# The moment estimator of the clustering parameter, solved on three levels

**On "negative binomial".** Each die is one quadrat, and the defect counts $X_1,\dots,X_n$ are independent and identically distributed. A count is Poisson, with a mean drawn anew for each die from a gamma distribution of mean $\mu>0$ and shape $\alpha>0$, the clustering parameter. With $p=\mu/\alpha$, the generating function is

$$G(z)=E[z^X]=[1+p(1-z)]^{-\alpha}.$$

Differentiating $\ln G(e^t)$ at $t=0$ gives the mean $\mu=\alpha p$ and the next three cumulants,

$$\kappa_2=\alpha p(1+p),\qquad \kappa_3=(1+2p)\kappa_2,\qquad \kappa_4=(1+6p+6p^2)\kappa_2. \tag{1}$$

**On the estimator.** Equation (1) gives $\kappa_2-\mu=\mu^2/\alpha$. Inserting the sample mean $m$ and the sample variance $s^2$ (divisor $n-1$) yields

$$\hat\alpha=\frac{m^2}{s^2-m},\qquad s^2>m. \tag{2}$$

The general statement, derived below, is that for $n\to\infty$ at fixed $\mu$ and $\alpha$, the quantity $\sqrt n\,(\hat\alpha-\alpha)$ tends in distribution to a normal variable of mean zero and variance

$$V=\frac{2\alpha(\alpha+1)(\mu+\alpha)^2}{\mu^2}. \tag{3}$$

**On "large-sample variance".** At finite $n$, all counts vanish with probability $G(0)^n>0$, and (2) then reads $0/0$. The variance $V/n$ therefore belongs to the limiting normal law. By the law of large numbers $s^2-m$ tends to $\mu^2/\alpha>0$. The probability of $s^2\le m$ thus tends to zero, and any value assigned to $\hat\alpha$ on that event leaves the limit unchanged.

**Why four moments decide the matter.** Take any distribution with mean $\mu$, variance $\kappa_2$ and a finite fourth moment. At $m=\mu$ and $s^2=\kappa_2$, the derivatives of (2) are

$$\frac{\partial\hat\alpha}{\partial m}=\frac{1+2p}{p^2},\qquad \frac{\partial\hat\alpha}{\partial s^2}=-\frac1{p^2}.$$

The sample variance differs from the average of $(X_i-\mu)^2$ by terms of order $1/n$ in probability. To first order in the fluctuations,

$$\hat\alpha-\alpha\simeq-\frac{1}{np^2}\sum_{i=1}^n Q(X_i),\qquad Q(x)=(x-\mu)^2-(1+2p)(x-\mu)-\kappa_2 .$$

Since $E[Q]=0$, the central limit theorem and the delta method give

$$V=E[Q^2]/p^4. \tag{4}$$

The polynomial $Q^2$ has degree four. Any distribution that shares the first four moments of the negative binomial therefore has the same $V$. The model sought is the one with the fewest levels, where a level is a value of $X$ and need not be an integer.

**Why two levels are too few.** Matching the third moment gives

$$E[(X-\mu)Q]=\kappa_3-(1+2p)\kappa_2=0,$$

so $Q$ is orthogonal to every linear function of $X$. On two levels $Q$ coincides with a linear function. It is then orthogonal to itself, and $E[Q^2]=0$. The negative binomial gives positive probability to infinitely many counts, while $Q$ has at most two zeros, so there $E[Q^2]>0$. Two levels cannot match four moments.

**How three levels are placed.** Take a defect-free level $0$ and two levels $x_\pm$, with probabilities $w_0$ and $w_\pm$. Define $u_\pm=w_\pm x_\pm/\mu$. Matching moments one to four of $X$ means that the $u_\pm$ sum to one and reproduce the first three moments of the weighted law $xP(x)/\mu$, where $P$ is the negative binomial probability. That law has the generating function

$$zG'(z)/\mu=z\,[1+p(1-z)]^{-\alpha-1}.$$

It is a negative binomial of shape $\alpha+1$ shifted by one. By (1), its mean and variance are

$$a=1+(\alpha+1)p,\qquad b=(\alpha+1)p(1+p),$$

and its third central moment is $(1+2p)b$.

The deviation $d=x-a$ satisfies $(d-d_+)(d-d_-)=0$ on both levels. Averaging this equation with the weights $u_\pm$ gives $d_+d_-=-b$. Multiplying it by $d$ before averaging gives $d_++d_-=1+2p$. With $r=\sqrt{(p+\tfrac12)^2+b}$, the solution is

$$x_\pm=a+p+\tfrac12\pm r,\qquad u_\pm=\frac12\left(1\mp\frac{p+\tfrac12}{r}\right),\qquad w_\pm=\frac{\mu u_\pm}{x_\pm}. \tag{5}$$

**Why these are probabilities.** Put $q=\alpha(\alpha+1)p^2$. The product of the two nonzero levels is

$$\Pi=x_+x_-=a^2+(1+2p)a-b=q+2(1+p)a.$$

Both $\Pi$ and $x_+$ are positive, so $x_-$ is positive. Also $r>p+\tfrac12$, so $w_\pm>0$. From $1/x_\pm=x_\mp/\Pi$ follows $\sum u_\pm/x_\pm=(a+1+2p)/\Pi$. The remaining probability is

$$w_0=1-\frac{\mu(a+1+2p)}{\Pi}=\frac{2(1+p)^2}{\Pi}>0.$$

The three-level model thus exists for all positive $\mu$ and $\alpha$.

**The variance as a sum of three terms.** Expanded, $Q(x)=x^2-(2a-1)x+q$. The nonzero levels obey $x^2=(2a+1+2p)x-\Pi$, so

$$Q(0)=q,\qquad Q(x_\pm)=2(1+p)(x_\pm-a).$$

The sum needed for these two levels is

$$\sum u_\pm\frac{(x_\pm-a)^2}{x_\pm}=-a+\frac{a^2(a+1+2p)}{\Pi}=\frac{ab}{\Pi}.$$

With $\mu b=(1+p)q$, the three terms combine to

$$E[Q^2]=\frac{2(1+p)^2q}{\Pi}\,\bigl[q+2(1+p)a\bigr]=2(1+p)^2q.$$

Equation (4) now gives $V=2\alpha(\alpha+1)(1+p)^2/p^2$. Since $(1+p)/p=(\mu+\alpha)/\mu$, the three-level model reproduces (3) identically.

**The numbers.** Take a model lot of 250 SiC dies with mean count $\mu=3$ and an assumed clustering parameter $\alpha=1.5$. Then $p=2$ and $\kappa_2=9$, and the levels are as follows.

| Level | Value $x$ | Probability $w$ | Expected dies $nw$ | $Q(x)$ | $wQ^2$ |
|---|---|---|---|---|---|
| $0$ | 0 | 0.353 | 88.2 | 15.0 | 79.4 |
| $x_-$ | 3.89 | 0.595 | 148.7 | -12.7 | 95.3 |
| $x_+$ | 13.11 | 0.0524 | 13.1 | 42.7 | 95.3 |

The last column sums to 270, so $V=16.9$ and $\sqrt{V/n}=0.260$. The top level holds 5.24 percent of the dies and supplies 35.3 percent of the variance.

**The comparison with the full distribution.** For the negative binomial itself, expanding $Q^2$ and using (1) gives

$$E[Q^2]=(\kappa_4+2\kappa_2^2)-2(1+2p)\kappa_3+(1+2p)^2\kappa_2=2\alpha(\alpha+1)p^2(1+p)^2,$$

which proves (3) for the full count distribution. The three terms come from the variance of $s^2$, the covariance of $s^2$ with $m$, and the variance of $m$. For the model lot they are $495-450+225=270$, in agreement with the table. A sample with a high mean tends to have a high variance, and the two shifts partly cancel in (2). Omitting the covariance would raise the standard error from 0.260 to 0.424.

**On the standard error from data.** Equation (3) contains the true parameters. Both $m$ and $\hat\alpha$ converge to them in probability, so by Slutsky's theorem they may be substituted without changing the normal limit:

$$\widehat{\mathrm{SE}}=\sqrt{\frac{2\hat\alpha(\hat\alpha+1)(m+\hat\alpha)^2}{n\,m^2}}=\frac{s^2}{s^2-m}\sqrt{\frac{2\hat\alpha(\hat\alpha+1)}{n}}.$$

A sample of 250 dies with $m=3$ and $s^2=9$ returns $\hat\alpha=1.50$ with standard error 0.260. The large-sample 95 percent interval, $\hat\alpha\pm1.96\,\widehat{\mathrm{SE}}$, runs from 0.99 to 2.01.

**On more dies and more defects.** The relative standard error is

$$\frac{\sqrt{V/n}}{\alpha}=\left(1+\frac{\alpha}{\mu}\right)\sqrt{\frac2n\left(1+\frac1\alpha\right)},$$

which is 17.3 percent for the model lot. Lowering it to 10 percent takes 750 dies. Raising the mean count at fixed $\alpha$ and $n$ cannot reach that target, because the expression decreases toward 11.5 percent as $\mu\to\infty$.

The mean count $\mu$ runs along the logarithmic axis of the plot, which shows the relative standard error at fixed $\alpha=1.5$ for 250 and for 750 dies. Both curves fall steeply at small $\mu$ and flatten once $\mu$ is well above $\alpha$. The curve for 250 dies stays above its limit of 11.5 percent, while that for 750 dies crosses the 10 percent target at the model lot's $\mu=3$.

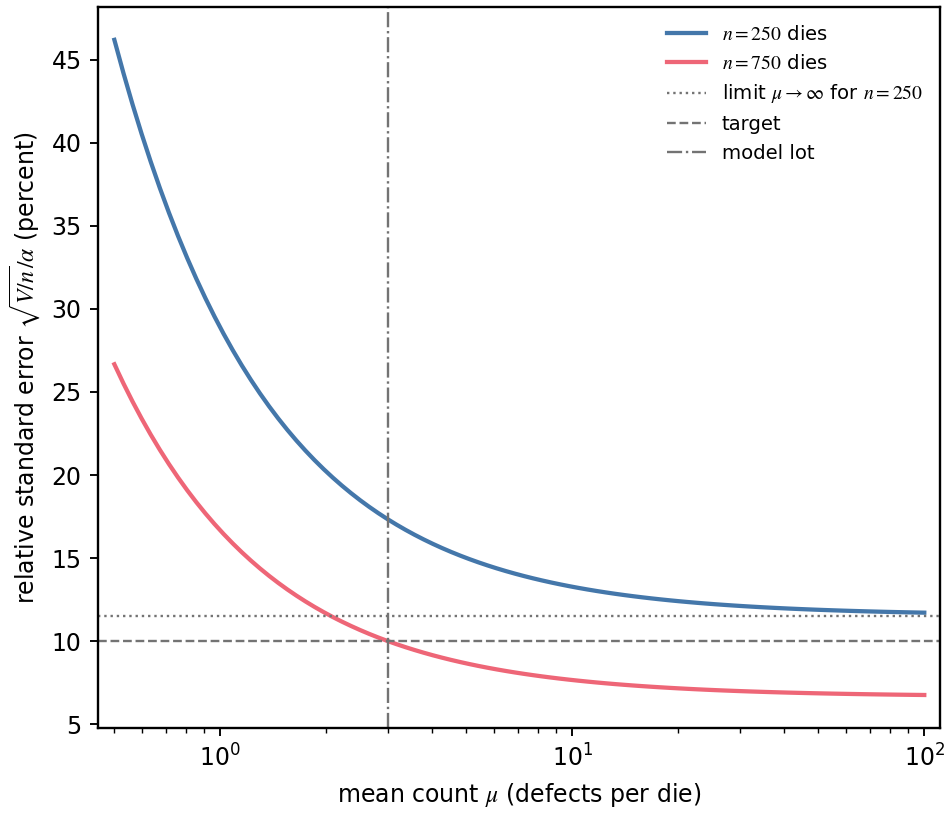

**On what the estimate leaves open.** Let every defect be fatal, so that the yield is the probability of a zero count. The negative binomial gives $(1+p)^{-\alpha}=0.192$, while the three-level model gives $w_0=0.353$. The two distributions have the same limit of $\hat\alpha$ and the same large-sample standard error, yet different yields. A yield computed from $m$ and $\hat\alpha$ therefore rests on the negative binomial form as a further premise, which the first four moments do not establish.